\section*{How much dissolved iron survives a slow ramp-down?}

Dissolved iron in a wafer is captured by oxide precipitates during cooling. Two trends compete. The equilibrium concentration falls, which drives capture, while the capture rate falls as well, which eventually stops it. The frozen-in concentration follows from four premises.

\begin{enumerate}
\item The dissolved concentration $C$ relaxes linearly towards its equilibrium value $C_{\mathrm{eq}}$:
\begin{equation}
\frac{dC}{dt}=-k(T)\,\bigl[C-C_{\mathrm{eq}}(T)\bigr].
\label{eq:rate}
\end{equation}
\item With $\beta=1/(k_BT)$, both coefficients are Arrhenius functions with constant prefactors and positive energies per atom:
\begin{equation}
k=k_0e^{-E_m\beta},\qquad C_{\mathrm{eq}}=C_0e^{-H_s\beta}.
\label{eq:arr}
\end{equation}
\item The furnace raises $\beta$ at a constant rate $b>0$:
\begin{equation}
\frac{d\beta}{dt}=b,\qquad\text{equivalently}\qquad \frac{dT}{dt}=-k_BT^2b.
\label{eq:ramp}
\end{equation}
\item At the start, $T=T_0$ and $C=C_{\mathrm{eq}}(T_0)$.
\end{enumerate}

The symbol $k$ denotes the capture rate, and $k_B$ is Boltzmann's constant. The rate $b$ has the unit of inverse energy per time, so $E_mb$ is an inverse time.

\subsection*{Step 1: find the freezing condition}

\textbf{Predict.} Capture has its own time scale, $1/k$. What time scale does the ramp supply for comparison?

From \eqref{eq:arr} and \eqref{eq:ramp},
\begin{equation}
\frac{d\ln k}{dt}=-E_m\frac{d\beta}{dt}=-E_mb .
\end{equation}
The capture rate therefore falls by a factor $e$ in each interval $1/(E_mb)$. Equating the two time scales defines a reference temperature $T_f$:
\begin{equation}
k(T_f)=E_mb,\qquad
\frac{1}{k_BT_f}=\frac{1}{E_m}\ln\frac{k_0}{E_mb}.
\label{eq:tf}
\end{equation}
This temperature is positive when $k_0>E_mb$, which is taken as a further premise. Write $C_f=C_{\mathrm{eq}}(T_f)$.

\subsection*{Step 2: replace time by the ratio of rates}

\textbf{Predict.} Which dimensionless variable would remove $k$ and $b$ from the differential equation?

Use the ratio that equals one at $T_f$:
\begin{equation}
u=\frac{k(T)}{E_mb}=\frac{k_0}{E_mb}\,e^{-E_m\beta},
\qquad \frac{du}{dt}=-E_mb\,u=-k .
\label{eq:u}
\end{equation}
During cooling $u$ falls from $u_0=k(T_0)/(E_mb)$ towards zero. Dividing \eqref{eq:rate} by $du/dt=-k$ gives
\begin{equation}
\frac{dC}{du}=C-C_{\mathrm{eq}} .
\end{equation}
The equilibrium concentration must also be expressed through $u$. Equations \eqref{eq:tf} and \eqref{eq:u} give $u=e^{-E_m(\beta-\beta_f)}$ with $\beta_f=1/(k_BT_f)$. Hence
\begin{equation}
C_{\mathrm{eq}}=C_fe^{-H_s(\beta-\beta_f)}=C_fu^{\sigma},
\qquad \sigma=\frac{H_s}{E_m}.
\end{equation}
The whole problem has become
\begin{equation}
\frac{dC}{du}=C-C_fu^\sigma,\qquad C(u_0)=C_fu_0^\sigma .
\label{eq:ode}
\end{equation}

\subsection*{Step 3: solve the linear equation}

\textbf{Predict.} Which factor turns $dC/du-C$ into a single derivative?

Multiplication by $e^{-u}$ does so:
\begin{equation}
\frac{d}{du}\left(e^{-u}C\right)=-C_fu^\sigma e^{-u}.
\end{equation}
Integrate from the current value $u$ up to $u_0$, with $v$ as the integration variable:
\begin{equation}
e^{-u_0}C(u_0)-e^{-u}C(u)=-C_f\int_u^{u_0}v^\sigma e^{-v}\,dv .
\end{equation}
Solving for $C(u)$ and inserting the initial value gives
\begin{equation}
C(u)=C_fe^u\left[u_0^\sigma e^{-u_0}+\int_u^{u_0}v^\sigma e^{-v}\,dv\right].
\label{eq:sol}
\end{equation}

\textbf{Predict.} Does $C$ stay above equilibrium throughout the ramp, or can it cross below?

Integration by parts makes the sign visible:
\begin{equation}
\int_u^{u_0}v^\sigma e^{-v}\,dv
=u^\sigma e^{-u}-u_0^\sigma e^{-u_0}
+\sigma\int_u^{u_0}v^{\sigma-1}e^{-v}\,dv .
\end{equation}
The terms at $u_0$ cancel in \eqref{eq:sol}, leaving
\begin{equation}
C(u)=C_fu^\sigma+\sigma C_fe^u\int_u^{u_0}v^{\sigma-1}e^{-v}\,dv .
\label{eq:excess}
\end{equation}
The first term is $C_{\mathrm{eq}}$, and the second is positive for $u<u_0$. The iron is therefore supersaturated at every moment after the start.

\subsection*{Step 4: let the capture rate vanish}

\textbf{Predict.} A first guess for the residue is $C_f$ itself. Will the answer contain another factor, and what can that factor depend on?

Continued cooling at constant $b$ takes $u$ to zero. Since $\sigma>0$, the integral in \eqref{eq:excess} converges at its lower limit. The residue is
\begin{equation}
C_{\mathrm{res}}=\sigma C_f\int_0^{u_0}v^{\sigma-1}e^{-v}\,dv .
\label{eq:finite}
\end{equation}
Its ratio to $C_f$ depends on $\sigma$ and $u_0$ alone. A well-equilibrated start means $u_0\gg1$, with $u_0$ also large enough for the missing upper tail of this integral to be small. In the limit $u_0\to\infty$ at fixed $\sigma$, the integral becomes $\Gamma(\sigma)$. Since $\sigma\Gamma(\sigma)=\Gamma(1+\sigma)$,
\begin{equation}
\boxed{C_{\mathrm{res}}=C_{\mathrm{eq}}(T_f)\,
\Gamma\!\left(1+\frac{H_s}{E_m}\right),\qquad k(T_f)=E_mb.}
\label{eq:result}
\end{equation}
For finite $u_0$, the fraction by which the residue lies below this limit is
\begin{equation}
\delta=\frac{1}{\Gamma(\sigma)}\int_{u_0}^{\infty}v^{\sigma-1}e^{-v}\,dv .
\label{eq:delta}
\end{equation}

The gamma function has a direct reading:
\begin{equation}
C_{\mathrm{res}}=\int_0^\infty \bigl(C_fv^\sigma\bigr)e^{-v}\,dv .
\end{equation}
The weight $e^{-v}$ integrates to one. The residue is thus a weighted mean of equilibrium concentrations along the ramp.

\subsection*{Step 5: read off the ramp-rate law}

\textbf{Predict.} If $b$ is halved, does the residue also halve?

At $T_f$, equation \eqref{eq:tf} gives $e^{-E_m\beta_f}=E_mb/k_0$. Raising both sides to the power $\sigma$ yields
\begin{equation}
C_f=C_0\left(\frac{E_mb}{k_0}\right)^{\sigma},\qquad
C_{\mathrm{res}}=C_0\,\Gamma(1+\sigma)
\left(\frac{E_mb}{k_0}\right)^{H_s/E_m}.
\label{eq:scale}
\end{equation}
In the well-equilibrated limit, with $k_0$, $C_0$ and both energies fixed, $C_{\mathrm{res}}\propto b^{H_s/E_m}$. Halving $b$ multiplies the residue by $2^{-\sigma}$. Doubling $k_0$ at fixed $b$ has the same effect, because the two quantities enter through their ratio.

\subsection*{Step 6: account for a ramp that ends}

\textbf{Predict.} A real schedule stops at a finite temperature $T_e$. Is the concentration there above or below $C_{\mathrm{res}}$?

Let $u_e=k(T_e)/(E_mb)$. Equations \eqref{eq:ode} and \eqref{eq:excess} give $0<dC/du\le C$ for $0<u<u_0$, so $C$ increases with $u$. Integration from zero to $u_e$ then gives
\begin{equation}
0\le C(u_e)-C_{\mathrm{res}}\le u_e\,C(u_e),
\label{eq:end}
\end{equation}
where $C_{\mathrm{res}}$ is the value in \eqref{eq:finite}. The concentration at the end of the ramp lies above the residue, by at most the fraction $u_e$ of itself.

\subsection*{Numerical illustration: iron and oxide precipitates}

Consider a model silicon wafer with $n$ spherical oxide precipitates per volume, each of fixed radius $r$. Iron diffuses with $D=D_0e^{-E_m\beta}$, and its concentration at each precipitate surface is $C_{\mathrm{eq}}$. The precipitates are far apart compared with $r$, the concentration profile around each one is steady, and the distant concentration equals the mean $C$.

\textbf{Predict.} Does the capture rate of one precipitate scale with its surface area or with its radius?

At distance $\rho$ from a precipitate centre, the steady spherical solution is
\begin{equation}
c(\rho)=C-(C-C_{\mathrm{eq}})\frac{r}{\rho}.
\end{equation}
The inward flow through a sphere of radius $\rho$ is
\begin{equation}
4\pi\rho^2D\frac{dc}{d\rho}=4\pi rD\,(C-C_{\mathrm{eq}}).
\end{equation}
It scales with the radius. Multiplication by $n$ reproduces \eqref{eq:rate} with
\begin{equation}
k=4\pi nrD,\qquad k_0=4\pi nrD_0 .
\end{equation}

The following material parameters are assumed for the model:
\begin{itemize}
\item precipitate density $n=10^{8}\ \mathrm{cm^{-3}}$ and radius $r=50\ \mathrm{nm}$;
\item diffusion prefactor $D_0=10^{-3}\ \mathrm{cm^2\,s^{-1}}$ and migration energy $E_m=0.7\ \mathrm{eV}$;
\item solubility prefactor $C_0=10^{26}\ \mathrm{cm^{-3}}$ and solution enthalpy $H_s=2.9\ \mathrm{eV}$.
\end{itemize}
The ramp starts in equilibrium at $T_0=1273\ \mathrm{K}$, where the cooling rate is $0.05\ \mathrm{K\,s^{-1}}$, and ends at $T_e=500\ \mathrm{K}$.

\textbf{Work through the numbers.} First convert the initial cooling rate with \eqref{eq:ramp}:
\begin{equation}
b=\frac{|dT/dt|_{T_0}}{k_BT_0^2}
=3.58 \times 10^{-4}\ \mathrm{eV^{-1}\,s^{-1}} .
\end{equation}
Constant $b$ requires the cooling rate to decrease to $0.00771\ \mathrm{K\,s^{-1}}$ at $T_e$. The ramp lasts $(\beta_e-\beta_0)/b=3.94 \times 10^{4}\ \mathrm{s}$, where $\beta_0$ and $\beta_e$ belong to $T_0$ and $T_e$.

The capture prefactor is $k_0=6.28\ \mathrm{s^{-1}}$, and the freezing condition has $E_mb=2.51 \times 10^{-4}\ \mathrm{s^{-1}}$. Equation \eqref{eq:tf} then gives
\begin{equation}
T_f=802\ \mathrm{K},\qquad
C_f=5.96 \times 10^{7}\ \mathrm{cm^{-3}} .
\end{equation}
The exponent is $\sigma=4.14$, so the additional factor is $\Gamma(1+\sigma)=29.8$. The predicted residue is
\begin{equation}
C_{\mathrm{res}}=1.78 \times 10^{9}\ \mathrm{cm^{-3}} .
\end{equation}

\textbf{Check the two limits.} At the start $u_0=42.4$, and \eqref{eq:delta} gives $\delta=7.19 \times 10^{-15}$. At the end $u_e=0.00221$. Equation \eqref{eq:excess} gives $C(u_e)=1.78 \times 10^{9}\ \mathrm{cm^{-3}}$, which exceeds the boxed result by the fraction $0.00221$. Both limits therefore change this model's residue by less than one percent.

Where along the ramp does the dissolved iron part from equilibrium? The plot shows $C$ and $C_{\mathrm{eq}}$ against temperature for the model wafer, with the material parameters above and $b$ fixed at $3.58 \times 10^{-4}\ \mathrm{eV^{-1}\,s^{-1}}$. Read from right to left, the curves separate gradually, well before $T_f$ is reached, and $C$ then levels off at $C_{\mathrm{res}}$ while $C_{\mathrm{eq}}$ keeps falling.

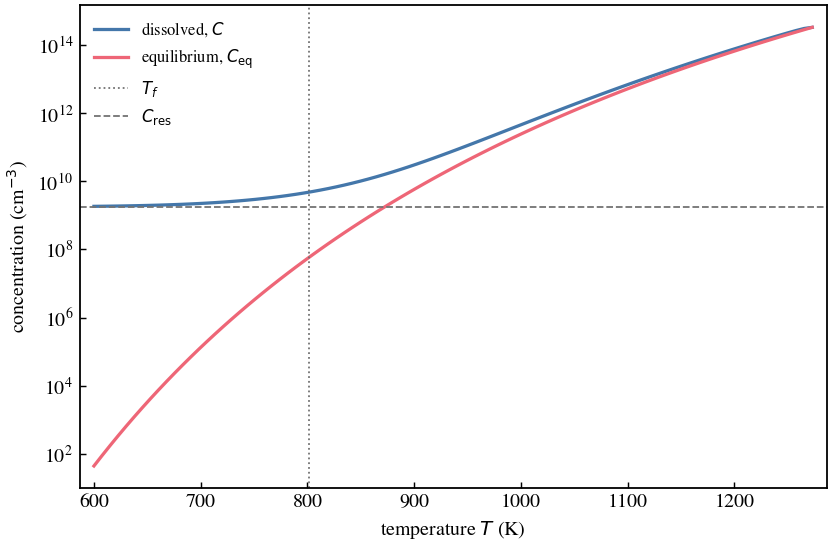

\textbf{Predict.} What would the same model retain if $b$ were halved?

By \eqref{eq:scale}, the residue would be multiplied by $2^{-\sigma}=0.0566$, giving $1.01 \times 10^{8}\ \mathrm{cm^{-3}}$ in the well-equilibrated limit.